**The result.** An electron of charge $-q$ sits at distance $x$ from one electrode in an oxide of thickness $t$ and permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. Metal gate and strongly accumulated silicon are both taken as perfect conductors with plane faces at $0$ and $t$. The image energy is

$$U(x)=\frac{q^2}{16\pi\varepsilon t}\left[\psi\!\left(\frac{x}{t}\right)+\psi\!\left(1-\frac{x}{t}\right)+2\gamma\right],\qquad 0<x<t,$$

with $\psi$ the digamma function and $\gamma$ Euler's constant. At mid-barrier the lowering is $-U(t/2)=q^2\ln 2/(4\pi\varepsilon t)$.

**On the zero of energy.** $U$ is the electrostatic energy with the electrodes minus that of the same charge in unbounded oxide. The infinite self-energy of the point charge is the same in both cases and cancels. A bare barrier $\Phi$, measured from the electron's energy to the oxide band edge without images, thus becomes $\Phi+U(x)$.

**On the smallest model.** Replace the point charge by a sheet at height $x$ with charge density $\sigma\cos ks$, where $s$ is a coordinate along the sheet and $k>0$. Between grounded electrodes the potential at height $y$ is

$$\phi=\frac{\sigma\cos ks}{2\varepsilon k}\left[e^{-k|y-x|}+A\,e^{-ky}+B\,e^{-k(t-y)}\right].$$

The first term is the sheet's own potential in unbounded oxide. The other two solve Laplace's equation and carry the response of the electrodes, so the whole model has two unknowns. Zero potential at $y=0$ and $y=t$ requires

$$\begin{pmatrix}1&e^{-kt}\\ e^{-kt}&1\end{pmatrix}\begin{pmatrix}A\\B\end{pmatrix}=-\begin{pmatrix}e^{-kx}\\ e^{-k(t-x)}\end{pmatrix}.$$

The determinant is $1-e^{-2kt}$, and the solution is

$$A=-\frac{e^{-kx}-e^{-k(2t-x)}}{1-e^{-2kt}},\qquad B=-\frac{e^{-k(t-x)}-e^{-k(t+x)}}{1-e^{-2kt}}.$$

At the sheet itself the response is $R(k)=A e^{-kx}+B e^{-k(t-x)}$, or

$$R(k)=-\frac{e^{-2kx}+e^{-2k(t-x)}-2e^{-2kt}}{1-e^{-2kt}}.$$

For $kt=2$ and $x=t/4$ this gives $A=$ −0.587, $B=$ −0.144 and $R=$ −0.388. The nearer electrode has the larger amplitude.

**On the factor one half.** The induced potential is proportional to the charge that causes it. Build up a charge $Q$ in steps $Q\,d\lambda$, with $\lambda$ from 0 to 1. The work against the induced potential $\lambda\phi_{\rm ind}$ is $\int_0^1\lambda\,Q\phi_{\rm ind}\,d\lambda=\tfrac12Q\phi_{\rm ind}$. The grounded electrodes take up their charge at zero potential, which costs no work.

The force agrees. Let $g(y,x)=Ae^{-ky}+Be^{-k(t-y)}$ be the response at height $y$ to a source at $x$. Inserting $A$ and $B$ shows that $g(y,x)=g(x,y)$. Hence

$$\left.\frac{\partial g}{\partial y}\right|_{y=x}=\frac12\frac{dR}{dx}.$$

The field on a fixed source is therefore half the slope obtained when source and field point move together.

**On applied bias.** If the electrode at $t$ is held at potential $V$ and the other at zero, superposition adds the potential $Vx/t$. This part does not depend on the electron's charge, so it enters the energy in full, as $-qVx/t$. The image term stays unchanged.

**On going from one mode to a point charge.** A point charge $Q$ in the plane is $Q\int d^2k\,e^{i\mathbf k\cdot\mathbf s}/(2\pi)^2$. Each component has the two-amplitude solution above, so the induced potential at the charge is

$$\phi_{\rm ind}=\int\frac{d^2k}{(2\pi)^2}\,\frac{Q}{2\varepsilon k}R(k)=\frac{Q}{4\pi\varepsilon}\int_0^\infty R(k)\,dk .$$

The factor $k$ in $d^2k=2\pi k\,dk$ removes the $1/k$. For $k\to0$ the numerator and denominator of $-R$ both tend to zero as $2kt$, so $R\to-1$ and the integral converges at its lower end. With $Q^2=q^2$,

$$U=\frac{q^2}{8\pi\varepsilon}\int_0^\infty R(k)\,dk .$$

**On where the digamma functions come from.** Put $z=x/t$ and $u=2kt$. Then

$$\int_0^\infty R\,dk=\frac1{2t}\int_0^\infty\frac{2e^{-u}-e^{-zu}-e^{-(1-z)u}}{1-e^{-u}}\,du .$$

Gauss's integral, valid for $z>0$, reads

$$\psi(z)+\gamma=\int_0^\infty\frac{e^{-u}-e^{-zu}}{1-e^{-u}}\,du .$$

Using it once with $z$ and once with $1-z$ gives the bracket in the result. Each use brings one $\gamma$, hence $2\gamma$.

**On the image series.** Expand $1/(1-e^{-u})=\sum_{n\ge0}e^{-nu}$. Every term of the integrand of $-R$ is then non-negative, so it may be integrated term by term:

$$\psi(z)+\psi(1-z)+2\gamma=-\sum_{n=0}^\infty\left[\frac1{n+z}+\frac1{n+1-z}-\frac2{n+1}\right].$$

The first two fractions belong to images of opposite sign, the third to pairs of images of equal sign. Each of the three sums diverges by itself. The grouping supplied by the mode solution makes the total converge.

**On the logarithm at mid-barrier.** For $x=t/2$ symmetry gives $A=B$, and the response shrinks to

$$R(k)=-\frac{2}{e^{kt}+1},\qquad \int_0^\infty R\,dk=-\frac{2\ln2}{t}.$$

This yields $U(t/2)=-q^2\ln2/(4\pi\varepsilon t)$ without any digamma function. The general statement agrees, since $\psi(1/2)=-\gamma-2\ln2$ makes its bracket $-4\ln2$.

Adding two single-electrode energies, $-q^2/(16\pi\varepsilon x)$ and $-q^2/[16\pi\varepsilon(t-x)]$, would give $-q^2/(4\pi\varepsilon t)$ at the centre. That is too large in magnitude by the factor $1/\ln2=$ 1.44, because the two electrodes also screen each other's images.

**On the place of least lowering.** Since $\psi''(z)=-2\sum_{n\ge0}(n+z)^{-3}<0$, the bracket is concave. It is also symmetric about $z=1/2$, so $U$ has its maximum there. For a flat bare barrier, the mid-barrier value is thus the lowering of the barrier top.

**On the numbers for a thin gate oxide.** Take $t=$ 1.2 nm and an assumed relative permittivity $\varepsilon_r=$ 2.2 for the model oxide. The table compares the integrated two-amplitude model with the general formula.

| $x/t$ | $2t\int_0^\infty R\,dk$ | $\psi(z)+\psi(1-z)+2\gamma$ | $U$ (eV) |
|---|---|---|---|
| 1/8 | −8.04 | −8.04 | −1.10 |
| 1/4 | −4.16 | −4.16 | −0.567 |
| 1/2 | −2.77 | −2.77 | −0.378 |

**On the tunnelling distance.** Let the bare barrier be flat, with an assumed height $\Phi=$ 3 eV above the electron's energy. Its top drops to 2.62 eV. The classical turning points solve $\Phi+U(x)=0$. They lie 0.0546 nm inside each electrode face, so the forbidden region is 1.09 nm wide. In this model the images reduce both the height and the width that enter the tunnelling exponent.

The barrier $\Phi+U(x)$ lies below the bare one throughout the oxide, but above the barrier obtained by adding two single-electrode energies to $\Phi$. All three are plotted against $x$ for $t=$ 1.2 nm, $\varepsilon_r=$ 2.2 and $\Phi=$ 3 eV. The images round off the flat top and pull the barrier down steeply near both electrodes, where it crosses the electron's energy at the turning points.

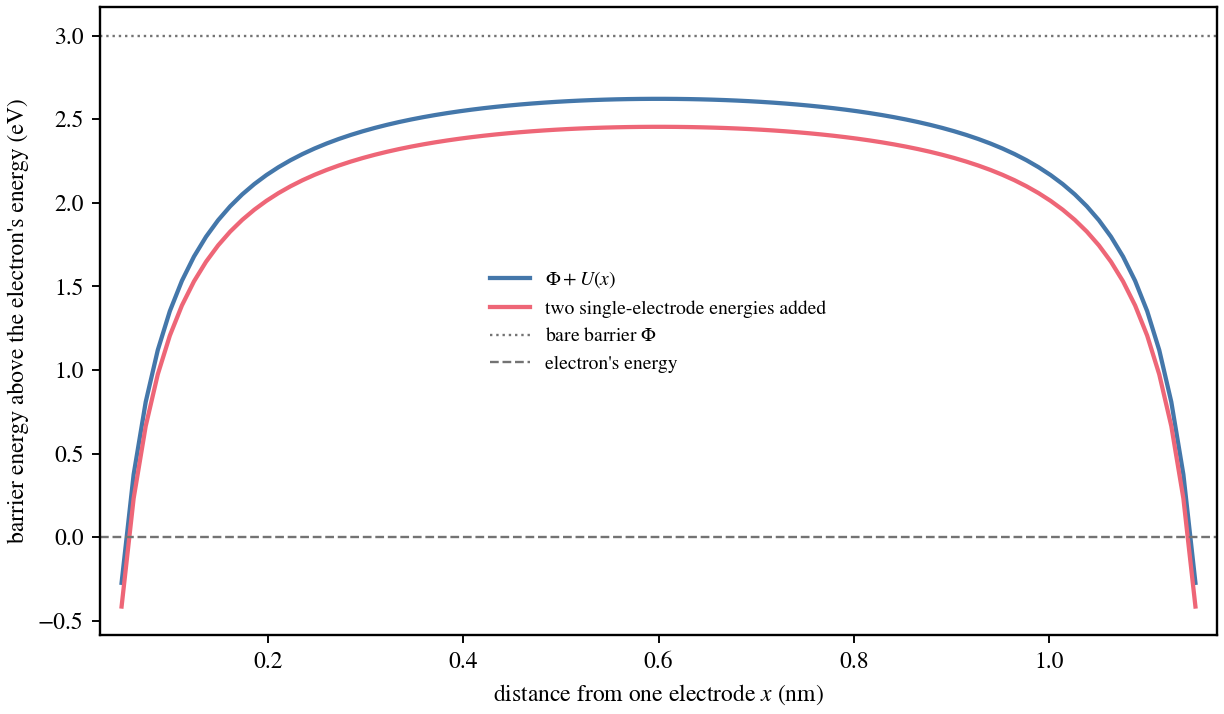

